An oxygen-ion memory cell stores its state as a difference in oxygen content between two titanium-oxide reservoirs, O (oxidised) and R (reduced), with 100 nm of zirconia between them. The model keeps both reservoirs at their starting compositions at 450 K and finds the steady currents for each applied voltage $V$. Here $\phi_n$ and $\phi_i$ are the electrochemical potentials of electrons and oxide ions, each divided by the carrier's charge. Each current is conductivity times the downhill slope of its own potential. The conductivities are assumed, and the electronic one is set 100 times above a base case that already stands for a defective film.

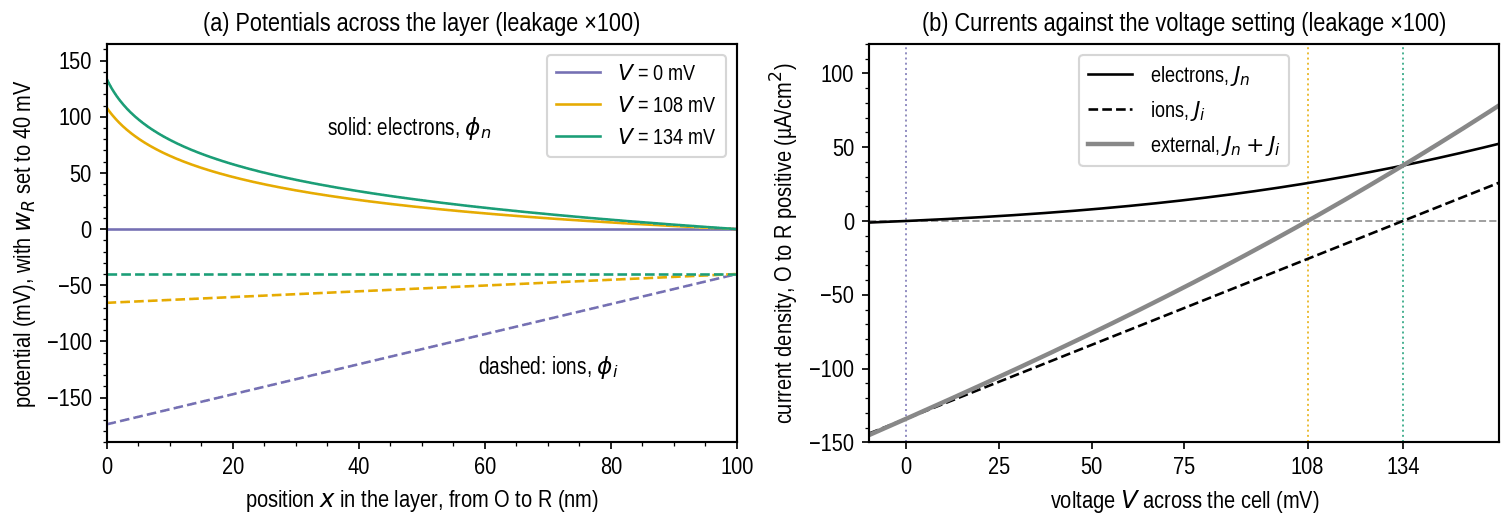

**Panel (a), left edge.** Measure the gap from dashed to solid in each colour. All three agree, because $\phi_n-\phi_i=w$, the oxygen chemical potential divided by $2e$, and the reservoir fixes it. At the right edge the gap is $w_R$. Subtract it and you have the Nernst voltage $E_N$. The setting $V$ tilts the two potentials together but cannot close the gap.

**Panel (a), the flat lines.** A flat line means a stopped carrier. One setting flattens a solid line, another a dashed one. Flattening both at once would require equal gaps at the two edges.

**Panel (a), green solid curve.** The electron current is the same at every $x$, so a steep slope marks poor conduction. The first 10 nm take up about 54 mV, the last 10 nm only about 4 mV. Averaged over these slices, electrons are therefore conducted some 13 times better beside R. The straight dashed lines show a uniform ionic conductivity.

**Panel (b), yellow dotted line.** This is open circuit: the grey curve crosses zero while the two black curves stand equally far from it, on opposite sides. Oxide ions travel from O to R and electrons travel back, so neutral oxygen leaks unseen by an ammeter.

**Panel (b), green dotted line.** Here the ions stop and the stored content holds. The price is the height at which grey meets solid black, nearly 40 µA/cm². Multiplied by 134 mV, that is about 5 µW/cm² from the source.

**Panel (b), left dotted line.** Short-circuiting stops the electrons inside the layer, yet the dashed curve lies about five times deeper than at open circuit. The state is erased faster, now through the external wire.

**Panel (b), between the yellow and green lines.** The dashed line climbs 1 µA/cm² per mV, so the spacing of these two lines in mV is also the open-circuit leak in µA/cm². Now turn the leakage setting back down by 100. The dashed line stays put and the solid one shrinks to a hundredth, about 0.4 µA/cm² near $E_N$. Open circuit then sits only about 0.4 mV below $E_N$: a voltage almost indistinguishable from Nernst, with oxygen still crossing.